\section*{How wide can a mismatched stripe be before it cracks?}

A long GaP stripe of width $L$ and thickness $h$ sits on a silicon ridge of the same width and of height $t$. The six problems below find the width at which tension opens a crack. Each solution stops at a prompt marked \textbf{Predict}; write down your answer before reading on.

\paragraph{Conventions and premises.}
The axis $x\parallel[100]$ runs across the stripe, with $x=0$ at its centre and edges at $x=\pm L/2$. The axis $y\parallel[010]$ runs along the stripe and $z\parallel[001]$ is the growth direction. Tensile stress is positive. Strains are small and elasticity is linear.

The reference state is a continuous film held in registry with the substrate, with equal elastic strains $\varepsilon_x=\varepsilon_y=\varepsilon_m>0$. Cutting the film into a stripe lets it move by $u(x)$ along $x$, measured from this reference state. There is no motion along $y$, because the stripe is long. The film stresses $\sigma_x$ and $\sigma_y$ are taken as uniform through the thickness, and the top surface is free, so $\sigma_z=0$.

The ridge is modelled as a layer that carries shear alone. Its top follows the film and its foot is fixed to a rigid substrate.

Two families of cracks are considered. \emph{Lengthwise} cracks run along $y$ and are opened by $\sigma_x$. \emph{Crosswise} cracks run along $x$ and are opened by $\sigma_y$. A crack opens when the stress on its plane exceeds the strength $\sigma_c>0$.

\subsection*{Problem 1: From strain to stress}

For a cubic film with elastic constants $C_{11}>C_{12}>0$, find the stress $\sigma_0$ of the reference state. Then express $\sigma_x$ and $\sigma_y$ in the stripe through $\sigma_0$ and $u'=du/dx$.

\paragraph{Solution.}
The free surface fixes the strain along $z$:
\begin{equation}
0=C_{11}\varepsilon_z+C_{12}(\varepsilon_x+\varepsilon_y)
\quad\Rightarrow\quad
\varepsilon_z=-\frac{C_{12}}{C_{11}}(\varepsilon_x+\varepsilon_y).
\end{equation}
Insert this into $\sigma_x=C_{11}\varepsilon_x+C_{12}(\varepsilon_y+\varepsilon_z)$ and into the matching expression for $\sigma_y$:
\begin{equation}
\sigma_x=M\varepsilon_x+N\varepsilon_y,\qquad
\sigma_y=N\varepsilon_x+M\varepsilon_y,
\end{equation}
\begin{equation}
M=\frac{C_{11}^2-C_{12}^2}{C_{11}},\qquad
N=\frac{C_{12}(C_{11}-C_{12})}{C_{11}}.
\label{eq:MN}
\end{equation}
With both strains equal to $\varepsilon_m$, the two stresses coincide:
\begin{equation}
\sigma_0=(M+N)\varepsilon_m=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}\,\varepsilon_m .
\label{eq:sigma0}
\end{equation}

\textbf{Predict:} which of the two strains changes when the stripe is cut free at its edges?

The strain across the stripe becomes $\varepsilon_x=\varepsilon_m+u'$, while $\varepsilon_y=\varepsilon_m$ stays fixed. Hence
\begin{equation}
\sigma_x=\sigma_0+M u',\qquad \sigma_y=\sigma_0+N u'.
\label{eq:law}
\end{equation}
Where the film contracts, $u'<0$ and both stresses fall. Since $N/M=C_{12}/(C_{11}+C_{12})<1$, $\sigma_y$ falls by less than $\sigma_x$. This difference returns in Problem 5.

\subsection*{Problem 2: The stress-transfer length}

Let $G$ be the shear modulus of the ridge for shear in the $xz$ plane. Derive the differential equation for $\sigma_x(x)$ and identify the length it contains.

\paragraph{Solution.}
The ridge top is displaced by $u$ and its foot by zero. The shear strain is $u/t$, so the film exerts on the ridge the traction
\begin{equation}
\tau=\frac{G}{t}\,u
\label{eq:tau}
\end{equation}
in the $+x$ direction. The ridge pulls back on the film with $-\tau$.

\textbf{Predict:} a slice of film lies between $x$ and $x+dx$. Which forces along $x$ must cancel?

Per unit length along $y$, there are two end forces and the pull of the ridge:
\begin{equation}
h\left[\sigma_x(x+dx)-\sigma_x(x)\right]-\tau\,dx=0
\quad\Rightarrow\quad
h\,\frac{d\sigma_x}{dx}=\frac{G}{t}\,u .
\label{eq:balance}
\end{equation}
Differentiate once more and replace $u'$ by $(\sigma_x-\sigma_0)/M$ from Eq.~\eqref{eq:law}:
\begin{equation}
\frac{d^2\sigma_x}{dx^2}=\frac{\sigma_x-\sigma_0}{l^2},\qquad
l=\sqrt{\frac{M h t}{G}} .
\label{eq:ode}
\end{equation}
The length $l$ is the stress-transfer length. It grows with the stiffness and thickness of the film and with the height of the ridge. It shrinks when the ridge is stiffer in shear.

\subsection*{Problem 3: The stress profile and its peak}

The edges of the stripe are free, so $\sigma_x(\pm L/2)=0$. Solve Eq.~\eqref{eq:ode} and find the largest value of $\sigma_x$.

\paragraph{Solution.}
The general solution is
\begin{equation}
\sigma_x=\sigma_0+A\cosh\frac{x}{l}+B\sinh\frac{x}{l}.
\end{equation}

\textbf{Predict:} which of the two constants vanishes?

Subtracting the two edge conditions gives $2B\sinh(L/2l)=0$, so $B=0$. Adding them gives $A=-\sigma_0/\cosh(L/2l)$. The profile is
\begin{equation}
\sigma_x(x)=\sigma_0\left[1-\frac{\cosh(x/l)}{\cosh(L/2l)}\right].
\label{eq:profile}
\end{equation}
Equation~\eqref{eq:balance} then yields the displacement
\begin{equation}
u(x)=-\frac{l\sigma_0}{M}\,\frac{\sinh(x/l)}{\cosh(L/2l)} .
\end{equation}
It is negative at the right edge and positive at the left edge: the stretched film draws inward from both sides.

Since $\cosh(x/l)$ is smallest at $x=0$, the stress peaks at the centre:
\begin{equation}
\sigma_x(0)=\sigma_0\left[1-\operatorname{sech}\frac{L}{2l}\right].
\label{eq:peak}
\end{equation}

A force balance on the right half of the stripe confirms this value. The edge carries no force, so the cut at the centre must balance the traction collected by the ridge:
\begin{equation}
\int_0^{L/2}\frac{G}{t}\,u\,dx=-h\,\sigma_x(0).
\end{equation}

Two limits show what the width does. For $L/l\to\infty$ the peak tends to $\sigma_0$. For $L/l\to0$ the expansion $\operatorname{sech}\xi=1-\xi^2/2+\dots$ gives
\begin{equation}
\sigma_x(0)\to\sigma_0\,\frac{L^2}{8l^2}.
\label{eq:narrow}
\end{equation}
In this limit, halving the width divides the peak stress by four.

\subsection*{Problem 4: The greatest width without lengthwise cracks}

Let $s=\sigma_c/\sigma_0$. For $s<1$, find the greatest width at which $\sigma_x$ nowhere exceeds $\sigma_c$. What happens for $s\ge1$?

\paragraph{Solution.}
The peak in Eq.~\eqref{eq:peak} rises with $L$, because $\operatorname{sech}$ falls for positive argument. The limiting width is therefore the one at which the peak equals $\sigma_c$.

\textbf{Predict:} does the condition $\sigma_x(0)\le\sigma_c$ bound $\cosh(L/2l)$ from above or from below?

From above:
\begin{equation}
1-\operatorname{sech}\frac{L}{2l}\le s
\quad\Rightarrow\quad
\cosh\frac{L}{2l}\le\frac{1}{1-s}.
\end{equation}
The inverse hyperbolic cosine gives the result:
\begin{equation}
L_{\max}=2l\,\operatorname{arcosh}\!\left[\frac{1}{1-\sigma_c/\sigma_0}\right],
\qquad 0<\sigma_c<\sigma_0 .
\label{eq:Lmax}
\end{equation}
With $\operatorname{arcosh}v=\ln\!\left(v+\sqrt{v^2-1}\right)$ the same width reads
\begin{equation}
L_{\max}=2l\,\ln\frac{1+\sqrt{s(2-s)}}{1-s}.
\end{equation}

For $s\to0$ this tends to $2l\sqrt{2s}$, which is the width obtained by setting Eq.~\eqref{eq:narrow} equal to $\sigma_c$. For $s\to1$ the logarithm diverges. For $s\ge1$ the peak stays below $\sigma_0\le\sigma_c$ at every finite width, so this family of cracks sets no limit.

\subsection*{Problem 5: The stress along the stripe}

Equation~\eqref{eq:Lmax} deals with $\sigma_x$. Find the peak of $\sigma_y$ and the width below which crosswise cracks are excluded too, using the same strength $\sigma_c$ for both families.

\paragraph{Solution.}
\textbf{Predict:} as the stripe becomes very narrow, does $\sigma_y$ tend to zero like $\sigma_x$?

Equation~\eqref{eq:law} links the two stresses. Eliminating $u'$ gives
\begin{equation}
\sigma_y=\sigma_0+q(\sigma_x-\sigma_0),\qquad
q=\frac{N}{M}=\frac{C_{12}}{C_{11}+C_{12}} .
\end{equation}
With the profile of Eq.~\eqref{eq:profile}, the peak again lies at the centre:
\begin{equation}
\sigma_y(0)=\sigma_0\left[1-q\operatorname{sech}\frac{L}{2l}\right].
\label{eq:ypeak}
\end{equation}
For $L\to0$ this tends to $(1-q)\sigma_0$, not to zero. Narrowing relieves the stress along the stripe in part, through the Poisson coupling $N$.

The condition $\sigma_y(0)\le\sigma_c$ becomes $\cosh(L/2l)\le q/(1-s)$. A positive width satisfies it if $q>1-s$, and then the limit is
\begin{equation}
L_{\mathrm{cross}}=2l\,\operatorname{arcosh}\!\left[\frac{q}{1-\sigma_c/\sigma_0}\right],
\qquad 1-q<\frac{\sigma_c}{\sigma_0}<1 .
\label{eq:Lcross}
\end{equation}
Because $q<1$, $L_{\mathrm{cross}}<L_{\max}$. Widths up to $L_{\mathrm{cross}}$ are free of both families. Widths between $L_{\mathrm{cross}}$ and $L_{\max}$ are free of lengthwise cracks but not of crosswise ones. If $\sigma_c/\sigma_0<1-q$, no width of a long stripe prevents crosswise cracks.

\subsection*{Problem 6: GaP stripes on patterned silicon}

A GaP film of thickness 2 $\mu$m lies on silicon ridges of height 5 $\mu$m. It is cooled from the growth temperature of 900 K to 300 K. Find $L_{\max}$ and $L_{\mathrm{cross}}$, and judge stripes of width 10, 18 and 30 $\mu$m.

\paragraph{Data.}
The compiled values are $C_{11}=$ 140 GPa and $C_{12}=$ 62 GPa for GaP (Råsander 2015), $C_{44}=$ 79.51 GPa for Si (Oses 2018), and a linear expansion of 2.6 ppm/K for Si at 293 K (Kaye and Laby Online, NPL). For shear in the $xz$ plane of the cubic ridge, $G=C_{44}$.

The model assumes a film expansion coefficient of 4.5 ppm/K and a strength $\sigma_c=$ 150 MPa. It also assumes that the film is free of stress at the growth temperature, and that the expansion coefficients and elastic constants stay constant during cooling. The widths found below are therefore those of the model.

\paragraph{Solution.}
\textbf{Predict:} the film has the larger expansion coefficient. Is it under tension or compression after cooling?

It would shrink more than the silicon but is held in registry, so it is under tension:
\begin{equation}
\varepsilon_m=(\alpha_{\mathrm{film}}-\alpha_{\mathrm{Si}})(T_{\mathrm{growth}}-T_{\mathrm{end}}).
\end{equation}
This gives $\varepsilon_m=$ 0.114 \%, and Eq.~\eqref{eq:sigma0} gives $\sigma_0=$ 168 MPa. The strength ratio is $s=$ 0.895, which is below 1, so a finite $L_{\max}$ exists.

Equation~\eqref{eq:MN} gives $M=$ 113 GPa, and Eq.~\eqref{eq:ode} then gives the transfer length $l=$ 3.76 $\mu$m. From Eq.~\eqref{eq:Lmax},
\begin{equation}
L_{\max}=22.1\ \mu\mathrm{m}.
\end{equation}

For crosswise cracks the coupling ratio is $q=$ 0.307. Since $s$ exceeds $1-q=$ 0.693, Eq.~\eqref{eq:Lcross} applies:
\begin{equation}
L_{\mathrm{cross}}=13.0\ \mu\mathrm{m}.
\end{equation}

\textbf{Predict:} which of the three stripes survives, and which cracks appear in the others?

Equations~\eqref{eq:peak} and~\eqref{eq:ypeak} give the central stresses, to be compared with $\sigma_c=$ 150 MPa:

\begin{center}
\begin{tabular}{cccl}
$L$ ($\mu$m) & $\sigma_x(0)$ (MPa) & $\sigma_y(0)$ (MPa) & Stress exceeds $\sigma_c$ for \\
\hline
10 & 84.7 & 142 & neither family \\
18 & 137 & 158 & crosswise cracks \\
30 & 161 & 166 & both families
\end{tabular}
\end{center}

The narrowest stripe stays intact. The middle one meets the lengthwise criterion $L\le L_{\max}$ but exceeds $L_{\mathrm{cross}}$. The widest one exceeds both limits.

The comparison of the central stresses with $\sigma_c$ is plotted for a continuous range of widths, with the film thickness fixed at 2 $\mu$m, the ridge height at 5 $\mu$m and the strength at 150 MPa. The stress $\sigma_y(0)$ starts from 116 MPa in the limit of zero width and reaches $\sigma_c$ at $L_{\mathrm{cross}}$, whereas $\sigma_x(0)$ starts from zero and reaches it only at $L_{\max}$.

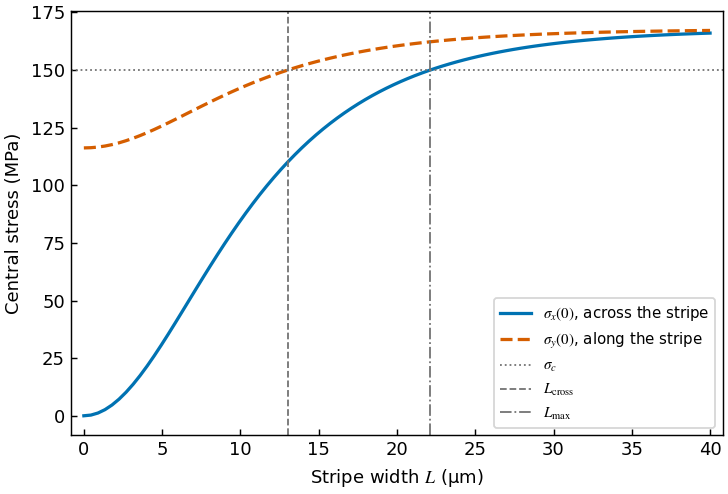

\textbf{Predict:} the ridges are made four times as high and all else stays the same. What happens to the two limits?

The stress $\sigma_0$ does not contain $t$, so the arguments of both inverse hyperbolic cosines are unchanged. The length $l$ is proportional to $\sqrt t$ and doubles. Both limits double with it: lengthwise cracks are then excluded up to 44.2 $\mu$m, and both families up to 26.0 $\mu$m.